# Phonon scattering by isotope mass disorder: comments on the Rayleigh rate

$$\frac1\tau=\frac{V_0\,\Gamma\,\omega^4}{4\pi v^3},\qquad \Gamma=\sum_a c_a\left(1-\frac{m_a}{\bar m}\right)^2,\qquad \bar m=\sum_a c_a m_a .$$

Here $\omega$ is the angular frequency of the phonon, $V_0$ the volume per atom, $v$ the speed of sound, and $c_a$ the fraction of atoms that have mass $m_a$. The comments rest on four premises.

- **P1.** The crystal has $N$ atoms at sites $\mathbf r_i$ in a volume $V=NV_0$ with periodic boundaries. The forces are harmonic and do not depend on the isotope.
- **P2.** Each site receives isotope $a$ with probability $c_a$, independently of all other sites.
- **P3.** The reference crystal has mass $\bar m$ on every site. Its phonons at frequency $\omega$ are long acoustic waves with $\omega=vq$ and one speed $v$ for all three polarisations. All atoms of a unit cell move alike in them.
- **P4.** $N$ is taken to infinity, and the rate is kept to lowest order in the mass deviations.

A mode is labelled $k=(\mathbf q,s)$. Its real unit polarisation vector is $\mathbf e_k$. The three vectors at one $\mathbf q$ are orthogonal, and those at $-\mathbf q$ are chosen equal to those at $\mathbf q$.

## 1. At "$1/\tau$": what decays

The rate refers to the occupation number $n_k$. An excess $g_k$ over equilibrium obeys $\dot g_k=-g_k/\tau$. The excess energy $\hbar\omega g_k$ therefore falls as $e^{-t/\tau}$. Energy goes as the square of the amplitude, so the amplitude of a wave falls as $e^{-t/2\tau}$.

## 2. At "mass disorder": where the perturbation sits

The Hamiltonian is

$$H=\sum_i\frac{\mathbf p_i^2}{2m_i}+U(\mathbf u_1,\dots,\mathbf u_N).$$

By P1 the potential energy $U$ contains no mass, so the disorder enters through the kinetic energy alone. Define the relative deviation $\delta_i=m_i/\bar m-1$. Then

$$\frac1{m_i}=\frac1{\bar m}\,\frac1{1+\delta_i}=\frac1{\bar m}\left(1-\delta_i+\frac{\delta_i^2}{1+\delta_i}\right).$$

The first term belongs to the reference crystal. The second gives the perturbation

$$H'=-\sum_i\delta_i\,\frac{\mathbf p_i^2}{2\bar m}.$$

The third term adds a part of order $\delta^2$ to a scattering amplitude that starts at order $\delta$. In the squared amplitude it first appears at order $\delta^3$, and P4 removes it. The same count removes the second-order action of $H'$.

The minus sign has a direct meaning: at given momentum a heavier atom has less kinetic energy, so it lowers frequencies.

## 3. At "scattering": the matrix element and its factor of two

In the reference crystal the long waves contribute to the momentum of atom $i$ the sum

$$\mathbf p_i=-i\sum_k\sqrt{\frac{\hbar\bar m\omega_k}{2N}}\;\mathbf e_k\left(a_k e^{i\mathbf q\cdot\mathbf r_i}-a_k^\dagger e^{-i\mathbf q\cdot\mathbf r_i}\right).$$

Scattering from $k$ to a different mode $k'$ destroys one phonon and creates another. In $\mathbf p_i^2$ this process occurs twice, once as $a_k a_{k'}^\dagger$ and once as $a_{k'}^\dagger a_k$. The two products are equal because operators of different modes commute. The prefactor is $(-i)^2(-1)=+1$, so

$$\mathbf p_i^2\ \text{contains}\ \ \frac{\hbar\bar m\sqrt{\omega\omega'}}{N}\,(\mathbf e_k\cdot\mathbf e_{k'})\,e^{i(\mathbf q-\mathbf q')\cdot\mathbf r_i}\,a_{k'}^\dagger a_k .$$

Insertion into $H'$ gives the coefficient of $a_{k'}^\dagger a_k$:

$$M_{k'k}=-\frac{\hbar\sqrt{\omega\omega'}}{2N}\,(\mathbf e_k\cdot\mathbf e_{k'})\,S,\qquad S=\sum_i\delta_i\,e^{i(\mathbf q-\mathbf q')\cdot\mathbf r_i}.$$

The terms $a_ka_{k'}$ and $a_k^\dagger a_{k'}^\dagger$ in $H'$ change the energy by $\hbar(\omega+\omega')$. They cannot conserve energy in a first-order transition and drop out.

## 4. At the factor $1/(2N)$: a test on three atoms

Take three atoms of mass $m$ in a ring, joined by springs $\kappa$, with one displacement coordinate each. The two waves with phase steps $\pm2\pi/3$ share the frequency $\omega_0=\sqrt{3\kappa/m}$. Now let one atom have mass $m(1+\delta)$, and place the origin there, so that $S=\delta$.

The matrix element of comment 3, divided by $\hbar$ and used for the degenerate pair, gives the matrix of frequency shifts

$$-\frac{\omega_0\delta}{6}\begin{pmatrix}1&1\\1&1\end{pmatrix},$$

whose eigenvalues are $0$ and $-\omega_0\delta/3$.

The ring can also be solved without perturbation theory. If the altered atom rests and the other two move oppositely, the frequency stays at $\omega_0$. In the other vibration the altered atom has displacement $a$ and both others have $b$:

$$(1+\delta)\,m\omega^2a=2\kappa(a-b),\qquad m\omega^2b=\kappa(b-a).$$

Divide the first equation by $1+\delta$ and subtract the second. The factor $a-b$ cancels, which leaves

$$\omega^2=\frac{\kappa}{m}\,\frac{3+\delta}{1+\delta}.$$

The logarithmic derivative of $\omega$ at $\delta=0$ is $\tfrac12(\tfrac13-1)=-\tfrac13$. The shift is $-\omega_0\delta/3$, as the matrix element requires in both size and sign.

The test on three atoms is plotted as the frequency $\omega/\omega_0$ against the mass deviation $\delta$ of the altered atom, with $m$ and $\kappa$ held fixed. The exact curve touches the first-order line at $\delta=0$ and lies above it on both sides. The horizontal line marks the vibration in which the altered atom rests.

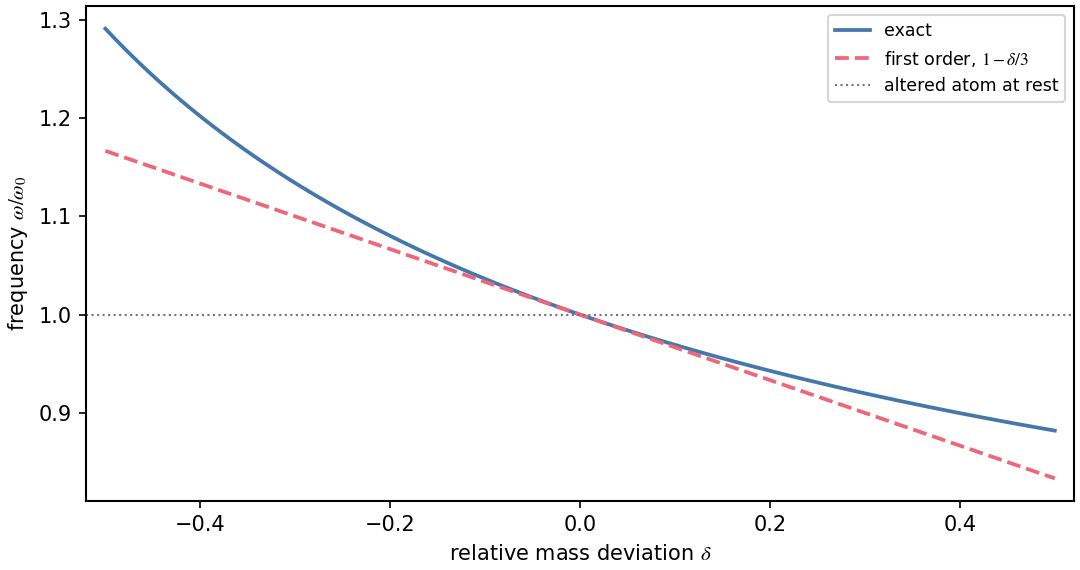

## 5. At "$\Gamma$": why a variance, and why about $\bar m$

By the definition of $\bar m$ the mean of $\delta_i$ is zero, and the mean of $\delta_i^2$ is $\Gamma$. Independence of the sites makes $\langle\delta_i\delta_j\rangle=0$ for $i\ne j$. Hence

$$\langle|S|^2\rangle=\sum_{i,j}\langle\delta_i\delta_j\rangle\,e^{i(\mathbf q-\mathbf q')\cdot(\mathbf r_i-\mathbf r_j)}=N\Gamma .$$

The phases survive in the cross terms alone, and those vanish on average. This is why the scattered intensities of the atoms add, and why $\Gamma$ carries no dependence on angle.

A uniform deviation $\delta_i=d$ would instead give $S=d\sum_ie^{i(\mathbf q-\mathbf q')\cdot\mathbf r_i}$. For two long waves with different wavevectors this lattice sum is zero; for equal wavevectors and different polarisations the factor $\mathbf e_k\cdot\mathbf e_{k'}$ is zero. A change of the mean mass therefore shifts frequencies without scattering, and the choice of $\bar m$ as reference puts that shift into the unperturbed crystal.

The mean squared matrix element is

$$\langle|M_{k'k}|^2\rangle=\frac{\hbar^2\omega\omega'\,\Gamma}{4N}\,(\mathbf e_k\cdot\mathbf e_{k'})^2 .$$

## 6. At the missing $\hbar$: the golden rule

Fermi's golden rule applies to a weak, constant perturbation and a continuum of final states, at times long against $1/\omega$ and short against $\tau$. P4 supplies the continuum and the weakness. The rule gives

$$W_{k'k}=\frac{2\pi}{\hbar}\,\langle|M_{k'k}|^2\rangle\,\delta(\hbar\omega-\hbar\omega')
=\frac{\pi\,\Gamma\,\omega^2}{2N}\,(\mathbf e_k\cdot\mathbf e_{k'})^2\,\delta(\omega-\omega').$$

The square of the matrix element brings $\hbar^2$. The prefactor brings $1/\hbar$, and so does the conversion of the delta function from energy to frequency. Nothing of $\hbar$ remains.

## 7. At "relaxation": stimulated emission and returning phonons

A transition $k\to k'$ in an occupied crystal has the rate $W_{k'k}\,n_k(n_{k'}+1)$. The expression for $W$ is symmetric in $k$ and $k'$, so the balance for mode $k$ is

$$\dot n_k=\sum_{k'}W_{k'k}\left[n_{k'}(n_k+1)-n_k(n_{k'}+1)\right]=\sum_{k'}W_{k'k}\,(n_{k'}-n_k).$$

The products $n_kn_{k'}$ cancel. The scattering rate therefore contains no temperature.

Write $n_k=n^0(\omega)+g_k$. The equilibrium part $n^0$ is equal for all modes of one frequency and cancels as well. Two cases lead to the same $\tau$.

- *One mode is disturbed.* All other $g_{k'}$ vanish, so $\dot g_k=-g_k\sum_{k'}W_{k'k}$.
- *A heat current flows.* Let the deviation be odd, $g_{-\mathbf q,s}=-g_{\mathbf q,s}$. The factor $(\mathbf e_k\cdot\mathbf e_{k'})^2$ is the same for $\mathbf q'$ and $-\mathbf q'$. The returning terms $W_{k'k}\,g_{k'}$ then cancel in pairs, and again $\dot g_k=-g_k\sum_{k'}W_{k'k}$.

In both cases

$$\frac1\tau=\sum_{k'}W_{k'k},$$

and the heat current needs no further weight for the scattering angle.

## 8. At "$4\pi v^3$": the sum over final states

First sum over the polarisations $s'$ at fixed $\mathbf q'$. The three vectors $\mathbf e_{k'}$ form an orthonormal basis, and the squared components of the unit vector $\mathbf e_k$ add to one:

$$\sum_{s'}(\mathbf e_k\cdot\mathbf e_{k'})^2=1 .$$

What remains is the number of wavevectors per unit frequency, counted for one polarisation. The number with frequency below $\omega$ is

$$Z(\omega)=\frac{V}{(2\pi)^3}\,\frac{4\pi}{3}\left(\frac{\omega}{v}\right)^3=\frac{NV_0\,\omega^3}{6\pi^2v^3},\qquad \frac{dZ}{d\omega}=\frac{NV_0\,\omega^2}{2\pi^2v^3}.$$

The delta function selects this density at $\omega'=\omega$. Therefore

$$\frac1\tau=\frac{\pi\,\Gamma\,\omega^2}{2N}\cdot\frac{NV_0\,\omega^2}{2\pi^2v^3}=\frac{V_0\,\Gamma\,\omega^4}{4\pi v^3}.$$

Two powers of $\omega$ come from the kinetic coupling and two from the density of final states.

## 9. At "$v$": which speed, if there are two

Relax P3 so that longitudinal waves have speed $v_L$ and both transverse branches have speed $v_T$. The polarisation sum must now be split by branch. A longitudinal final wave has $\mathbf e_{k'}=\hat{\mathbf q}'$, and the average of $(\mathbf e_k\cdot\hat{\mathbf q}')^2$ over all directions is $\tfrac13$. The two transverse branches share the remaining $\tfrac23$. Each part is multiplied by its own density of states, so the result keeps its form with

$$\frac1{v^3}=\frac13\left(\frac1{v_L^3}+\frac2{v_T^3}\right).$$

This mean describes the final states. The speed of the incoming phonon does not appear, so longitudinal and transverse phonons of one frequency have the same $\tau$.

## 10. At "Debye solid": eliminating $V_0$ and $v$

The Debye frequency $\omega_D$ is defined by extending the linear count to all $3N$ modes, where $N$ counts atoms and not unit cells. With the mean speed of comment 9 this reads $3Z(\omega_D)=3N$, or

$$\frac{V_0}{v^3}=\frac{6\pi^2}{\omega_D^3}.$$

The rate becomes

$$\frac1\tau=\frac{3\pi}{2}\,\Gamma\,\frac{\omega^4}{\omega_D^3},\qquad \hbar\omega_D=k_B\theta_D .$$

One Debye temperature $\theta_D$ now replaces both the atomic volume and the speed of sound.

## 11. At the whole formula: a classical derivation as a check

Let a plane wave of real amplitude $u_0$ pass through the solid of P3, whose density is $\rho=\bar m/V_0$. Move the mass deviation to the force side of Newton's equation. Atom $i$ then acts on the reference crystal with a point force of amplitude

$$f_i=\bar m\,\delta_i\,\omega^2u_0,$$

apart from the phase of the wave at its site.

With a single speed, each displacement component obeys $\rho(\ddot u-v^2\nabla^2u)=f\,\delta(\mathbf r)\,e^{-i\omega t}$. The outgoing solution has the amplitude

$$u(r)=\frac{f\,e^{i\omega r/v}}{4\pi\rho v^2r}.$$

The mean power that the force delivers is $\tfrac12\omega f\,\mathrm{Im}\,u(0)$. The imaginary part is finite at the origin, because $\sin(\omega r/v)/r\to\omega/v$. Hence

$$P_i=\frac{f_i^2\,\omega^2}{8\pi\rho v^3}.$$

Work done by one force on the wave of another is proportional to $\delta_i\delta_j$ and averages to zero. The mean scattered power per atom is thus $\bar m^2\Gamma\omega^6u_0^2/(8\pi\rho v^3)$. The incident wave carries the energy $\tfrac12\bar m\omega^2u_0^2$ per atom, half kinetic and half potential on average. The ratio is

$$\frac1\tau=\frac{\bar m\,\Gamma\,\omega^4}{4\pi\rho v^3}=\frac{V_0\,\Gamma\,\omega^4}{4\pi v^3}.$$

This agrees with comment 8, including the factor $4\pi$.

## 12. At "$\sum_a$": two isotopes

Let a fraction $x$ of the atoms have mass $m_2$ and the rest mass $m_1$, with $\Delta=m_2-m_1$. Then $\bar m=m_1+x\Delta$. The deviations from the mean are $-x\Delta$ for the host and $(1-x)\Delta$ for the minority. Their weighted squares give

$$\Gamma=\frac{\left[(1-x)x^2+x(1-x)^2\right]\Delta^2}{\bar m^2}=x(1-x)\left(\frac{\Delta}{\bar m}\right)^2 .$$

## 13. Numerical illustration: enriched germanium

Consider germanium with 99.9 percent $^{70}\mathrm{Ge}$. The remaining 0.1 percent is assumed to be $^{74}\mathrm{Ge}$ throughout. The atomic masses are 69.92425 amu and 73.92118 amu, so that

$$\bar m=69.9282\ \text{amu},\qquad \Gamma=3.26 × 10⁻⁶.$$

The Debye temperature is 373 K (compiled value, Råsander 2015), read with the count of comment 10. It gives $\omega_D=4.88 \times 10^{13}\ \mathrm{s^{-1}}$.

Take a phonon of energy 4 meV. Its angular frequency is $\omega=6.08 \times 10^{12}\ \mathrm{s^{-1}}$, and $\omega/\omega_D=0.124$. The formula of comment 10 yields

$$\frac1\tau=1.80 × 10⁵\ \mathrm{s^{-1}},\qquad \tau=5.55 × 10⁻⁶\ \mathrm{s}.$$

The product $\omega\tau$ is 3.37 × 10⁷, which leaves room for times both long against $1/\omega$ and short against $\tau$, as the golden rule requires. The lifetime belongs to the isotropic Debye model with the assumed minority isotope, and it counts isotope scattering alone.